# Stream length of a stochastic multiplier, inferred from its error curve

A stochastic multiplier encodes a number in $[0,1]$ as the probability that a bit equals 1 (unipolar coding). It feeds two such streams to an AND gate and counts the ones at the output over $N$ clock cycles. On this page we derive the length $N$ that independent streams need, infer two parameters of an imperfect bit source from a table of rms errors, and use them to set the stream length of a 6-bit neural-network layer.

**Conventions.** The activation is $x$, the weight is $y$ and the target is $p=xy$. A run that counts $C$ ones returns the estimate $\hat p=C/N$. The rms error is the square root of $\mathrm E[(\hat p-p)^2]$. It is taken about the target, so it includes any bias. By $n$-bit accuracy we mean an rms error of at most $\varepsilon=2^{-n}$ for every pair $(x,y)$ in the unit square. A value after ± is one standard deviation.

## 1. The law for independent streams

Let the two streams be Bernoulli sequences with means $x$ and $y$, independent of each other and from cycle to cycle. Each output bit is then 1 with probability $p=xy$ and has variance $p(1-p)$. The count $C$ is binomial with mean $Np$ and variance $Np(1-p)$, so $\hat p$ is unbiased and

$$\sqrt{\mathrm E[(\hat p-p)^2]}=\sqrt{\frac{p(1-p)}{N}}. \tag{1}$$

Since $p(1-p)=\tfrac14-(p-\tfrac12)^2$, the error is largest at $p=\tfrac12$, where it equals $1/(2\sqrt N)$. Requiring this to be at most $2^{-n}$ gives

$$N\ge 4^{\,n-1}. \tag{2}$$

Each further bit of accuracy multiplies the length by four. For $n$ = 6 the tolerance is $\varepsilon$ = 0.015625, and the shortest stream that meets it has 1024 bits.

## 2. The data

The readings below were made for this exercise. They stand for a test of one multiplier of the layer at $x=y=\tfrac12$, so that $p=\tfrac14$. At each of six lengths $N_i$ the test makes $M$ = 1000 runs, all independent of one another. It reports the root $e_i$ of the mean of $(\hat p-\tfrac14)^2$ over those runs, rounded to a step $\Delta$ = 0.0001.

| $N_i$ | Reading $e_i$ | Prediction of (1) | Ratio |
|---|---|---|---|
| 64 | 0.1112 | 0.0541 | 2.05 |
| 256 | 0.0541 | 0.0271 | 2.00 |
| 1024 | 0.0289 | 0.0135 | 2.14 |
| 4096 | 0.0153 | 0.0068 | 2.26 |
| 16384 | 0.0103 | 0.0034 | 3.04 |
| 65536 | 0.0082 | 0.0017 | 4.85 |

Every reading exceeds the prediction, and the ratio in the last row is more than twice that in the first. The task is to find the parameters of the source behind these readings, their uncertainties, and the length that this source needs for 6-bit accuracy.

## 3. A model with two unknowns

We assume that the input bits come from comparators. The first bit is 1 when a random number $\xi$ is below $x$, and the second is 1 when a random number $\eta$ is below $y$. Both numbers are uniform on $[0,1]$. The model allows two departures from Section 1.

- **Sharing.** In each draw, with probability $s$, both comparators receive the same number, $\eta=\xi$. Otherwise the two numbers are independent.
- **Holding.** Each drawn pair is kept for $L$ clock cycles, where $L$ is a positive integer. Different draws are independent. A run starts with a fresh draw, and $N$ is a multiple of $L$.

Neither departure changes the mean of an input stream. With a shared number, however, the output is 1 when $\xi<\min(x,y)$. The probability of an output 1 is therefore

$$q=p+b,\qquad b=s\,[\min(x,y)-xy]. \tag{3}$$

For $x\le y$ the bias is $b=sx(1-y)\le sx(1-x)\le s/4$, and the case $y\le x$ follows by symmetry. Thus $0\le b\le s/4$, and the upper value is reached at our test point.

A run contains $K=N/L$ independent draws, each counted $L$ times. The estimate $\hat p$ is then a binomial count over $K$ trials divided by $K$, with mean $q$ and variance $v=q(1-q)/K$. Write $\hat p-p=b+z$, where $z$ has zero mean. Squaring and averaging gives

$$\mathrm E[(\hat p-p)^2]=b^2+\frac{L\,q(1-q)}{N}. \tag{4}$$

For $s=0$ and $L=1$ this reduces to the square of (1). At the test point $q=(1+s)/4$, and (4) is a straight line in $u=1/N$:

$$\mathrm E[(\hat p-p)^2]=B+Au,\qquad B=\frac{s^2}{16},\qquad A=\frac{L(1+s)(3-s)}{16}. \tag{5}$$

One length fixes one combination of $A$ and $B$, so at least two lengths are needed to separate them. The intercept gives the square of the bias, and the premise $s\ge0$ selects the positive root:

$$s=4\sqrt B,\qquad L=\frac{16A}{(1+s)(3-s)}. \tag{6}$$

We treat $L$ as a real number during the fit and use its being an integer afterwards.

## 4. How much each reading scatters

We fit the squares $m_i=e_i^2$. Before rounding, each is an average of $M$ independent values of $(b+z)^2$, so its expectation is (5) and its variance is $W/M$, where $W$ is the variance of $(b+z)^2$ in one run.

A single Bernoulli trial has second, third and fourth cumulants $q(1-q)$, $q(1-q)(1-2q)$ and $q(1-q)[1-6q(1-q)]$. Cumulants of independent trials add, and dividing the count by $K$ divides the $j$th cumulant by $K^j$. The fourth central moment is the fourth cumulant plus $3v^2$. Hence

$$\mathrm E[z^3]=\frac{v(1-2q)}{K},\qquad \mathrm E[z^4]=3v^2+\frac{v\,[1-6q(1-q)]}{K^2}.$$

The constant $b^2$ does not contribute to $W$, which is therefore the variance of $2bz+z^2$, namely $4b^2v+4b\,\mathrm E[z^3]+\mathrm E[z^4]-v^2$. Inserting the moments gives

$$W=2v^2+4b^2v+\frac{4bv(1-2q)}{K}+\frac{v\,[1-6q(1-q)]}{K^2}. \tag{7}$$

We model the rounding as an independent error $\delta e_i$, uniform over one step and so of variance $\Delta^2/12$. To first order it changes $m_i$ by $2e_i\,\delta e_i$. The total variance of $m_i$ is then

$$\sigma_i^2=\frac{W_i}{M}+\frac{m_i\Delta^2}{3}. \tag{8}$$

Equation (7) contains the unknowns, so we need a first estimate of them. The line through the first and last data points has slope 0.788 and intercept 5.52 × 10⁻⁵, which (6) turns into $s$ = 0.0297 and $L$ = 4.12. We evaluate (8) with these values and from here on treat the weights $w_i=1/\sigma_i^2$ as fixed numbers.

## 5. The fit and its covariance

We minimise $\chi^2=\sum_i w_i(m_i-B-Au_i)^2$. Define

$$S_k=\sum_i w_iu_i^k,\qquad T_k=\sum_i w_iu_i^km_i,\qquad D=S_0S_2-S_1^2.$$

Setting the two derivatives of $\chi^2$ to zero gives $S_0B+S_1A=T_0$ and $S_1B+S_2A=T_1$, with the solution

$$A=\frac{S_0T_1-S_1T_0}{D},\qquad B=\frac{S_2T_0-S_1T_1}{D}. \tag{9}$$

Both estimates are linear in the data. Errors $\delta m_i$ shift them by

$$\delta A=\frac1D\sum_i w_i(S_0u_i-S_1)\,\delta m_i,\qquad \delta B=\frac1D\sum_i w_i(S_2-S_1u_i)\,\delta m_i.$$

The $\delta m_i$ are independent and have variances $1/w_i$. The variance of $A$ is thus $\sum_i w_i(S_0u_i-S_1)^2/D^2$, and the sum in it equals $S_0D$. Treating the other two products in the same way, we obtain

$$\sigma_A^2=\frac{S_0}{D},\qquad \sigma_B^2=\frac{S_2}{D},\qquad \operatorname{Cov}(A,B)=-\frac{S_1}{D}. \tag{10}$$

The data give $A$ = 0.769 ± 0.019 and $B$ = 5.59 × 10⁻⁵ ± 1.7 × 10⁻⁶. The correlation coefficient is -0.34; its negative sign means that an overestimated slope tends to come with an underestimated intercept.

| $N_i$ | $m_i$ | $\sigma_i$ | $(m_i-B-Au_i)/\sigma_i$ |
|---|---|---|---|
| 64 | 0.0124 | 5.6 × 10⁻⁴ | 0.53 |
| 256 | 0.00293 | 1.4 × 10⁻⁴ | -0.93 |
| 1024 | 8.35 × 10⁻⁴ | 3.7 × 10⁻⁵ | 0.76 |
| 4096 | 2.34 × 10⁻⁴ | 1.1 × 10⁻⁵ | -0.87 |
| 16384 | 1.06 × 10⁻⁴ | 4.0 × 10⁻⁶ | 0.81 |
| 65536 | 6.72 × 10⁻⁵ | 1.8 × 10⁻⁶ | -0.25 |

Each residual is smaller than its $\sigma_i$. The minimum of $\chi^2$ is 3.2, against the expectation $6-2=4$ for a linear fit of two parameters to six points with correct variances.

The two terms of (5) are equal at $N=A/B$ = 1.4 × 10⁴, and the bias dominates beyond that length. If you keep just the three shortest lengths, with the same weights, (10) gives $\sigma_B$ = 5.2 × 10⁻⁵, which is 0.93 times $B$ itself. The long runs are thus what resolves the sharing.

Beyond $N=A/B$ the fitted rms error levels off towards the floor $\sqrt B$ = 0.0075, while the prediction of (1) keeps falling as $N^{-1/2}$. The figure shows both against $N$ on logarithmic axes at $x=y=\tfrac12$, together with the six readings. At short lengths the fit follows $\sqrt{A/N}$, which runs parallel to (1) and lies above it by a factor of 2.0.

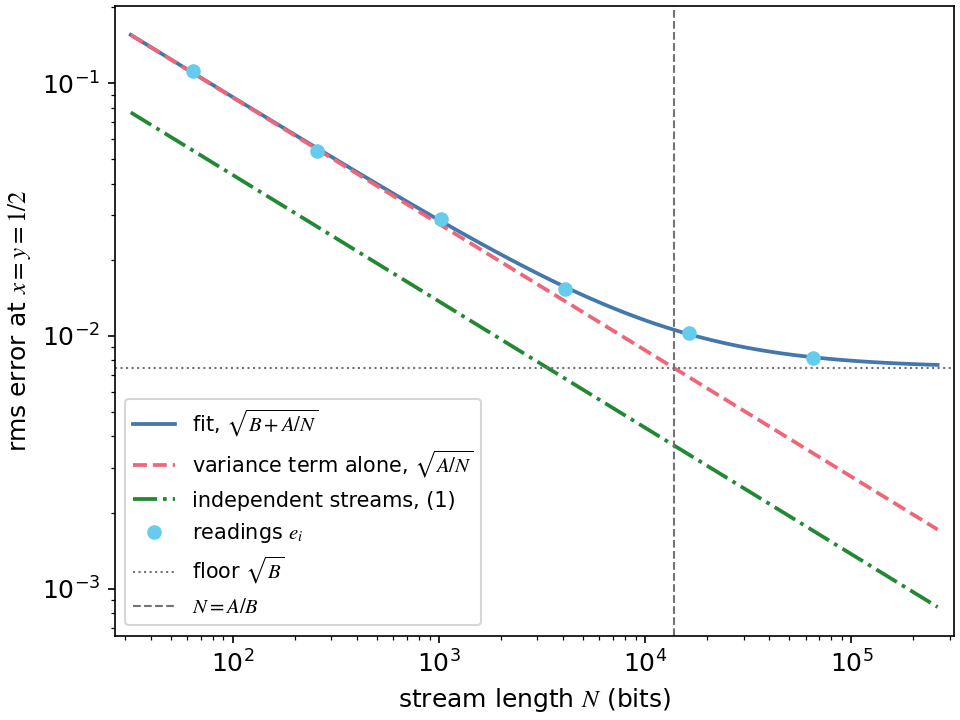

## 6. From the line to the source parameters

We carry the errors through (6) to first order. Differentiating $s^2=16B$ and the logarithm of $L$ gives

$$\delta s=\frac{8}{s}\,\delta B,\qquad \frac{\delta L}{L}=\frac{\delta A}{A}-g\,\delta s,\qquad g=\frac{2(1-s)}{(1+s)(3-s)}.$$

Squaring and averaging yields

$$\sigma_s=\frac{8\sigma_B}{s},\qquad \frac{\sigma_L^2}{L^2}=\frac{\sigma_A^2}{A^2}+g^2\sigma_s^2-\frac{16g}{sA}\operatorname{Cov}(A,B). \tag{11}$$

The linearisation takes $\sigma_B/B$ and $\sigma_A/A$ as small parameters; here they are 0.031 and 0.025. The relative error of $s$ is half that of $B$, and the negative covariance increases the error of $L$. The inferred parameters are:

- sharing probability $s$ = 0.0299 ± 0.0005;
- hold time $L$ = 4.02 ± 0.10 clock cycles.

The integer 4 lies within one standard deviation of the fitted $L$. The integers below and above it are 10.1 and 9.6 standard deviations away. We adopt $L$ = 4 and keep $s$ and $B$, with their errors, from the two-parameter fit.

## 7. The length for 6-bit accuracy

**A sufficient length.** For every pair $(x,y)$ we have $b^2\le s^2/16=B$ and $q(1-q)\le\tfrac14$. By (4) the mean square error is at most $B+L/(4N)$. If $B<\varepsilon^2$, the accuracy is therefore met by every multiple of $L$ that is at least

$$N_{\rm suf}=\frac{L}{4(\varepsilon^2-B)}=\frac{L\,4^{\,n-1}}{1-4^nB}. \tag{12}$$

If $B\ge\varepsilon^2$, no finite length meets it, because (5) then exceeds $\varepsilon^2$ at the test point. Our fit has $4^nB$ = 0.229, so (12) applies. At fixed $L$, an error in the intercept carries through as $\delta N_{\rm suf}/N_{\rm suf}=\delta B/(\varepsilon^2-B)$. This gives $N_{\rm suf}$ = 5314 ± 48.

**Lengths that fail.** Take $x=y=t$, for which (3) reads $q=t^2+st(1-t)$. This equals $\tfrac12$ at

$$t=\frac{1}{s+\sqrt{1+(1-s)^2}},$$

and there the mean square error is $s^2t^2(1-t)^2+L/(4N)$. For $s>0$ it exceeds $\varepsilon^2$ whenever $N\le L\,4^{n-1}$, which here is 4096. At that length the inferred model has $t$ = 0.703 and an rms error of 0.0168 at this operand pair. The reading 0.0153 in Section 2 is below $\varepsilon$ at the same length, so passing at the test point does not establish the accuracy for all operands.

**The choice.** Let $N$ be a power of two, so that dividing the count by $N$ is a shift of the binary point. The length 4096 fails, and the next power of two exceeds $N_{\rm suf}$. The shortest admissible stream therefore has **8192 bits**, which is 8 times the length given by (2). By (12) it suffices as long as $4^nB\le\tfrac12$, that is, $s\le2\sqrt2\,\varepsilon$ = 0.0442. The inferred $s$ lies 31 standard deviations below this limit.

## 8. What reaches the output of the layer

Let one output of the layer, before its activation function, be the arithmetic mean of $J$ products. Assume that the $J$ multipliers have mutually independent sources with the same $s$ and $L$. The bias of the mean is the mean of the biases, and these cannot cancel because none is negative. The variance of the mean is the sum of the variances divided by $J^2$. With all operands at $\tfrac12$, the mean square error of the output is

$$\frac{s^2}{16}+\frac{L(1+s)(3-s)}{16NJ}. \tag{13}$$

For $N$ = 8192, the inferred model gives an rms error of 0.0122 for one product and 0.0076 for the mean of $J$ = 64 products. Sharing accounts for 97 percent of the latter mean square error. Increasing $N$ or $J$ reduces the term that contains the hold time, while the rms error of this output tends to the floor $s/4$ = 0.00748 ± 0.00011.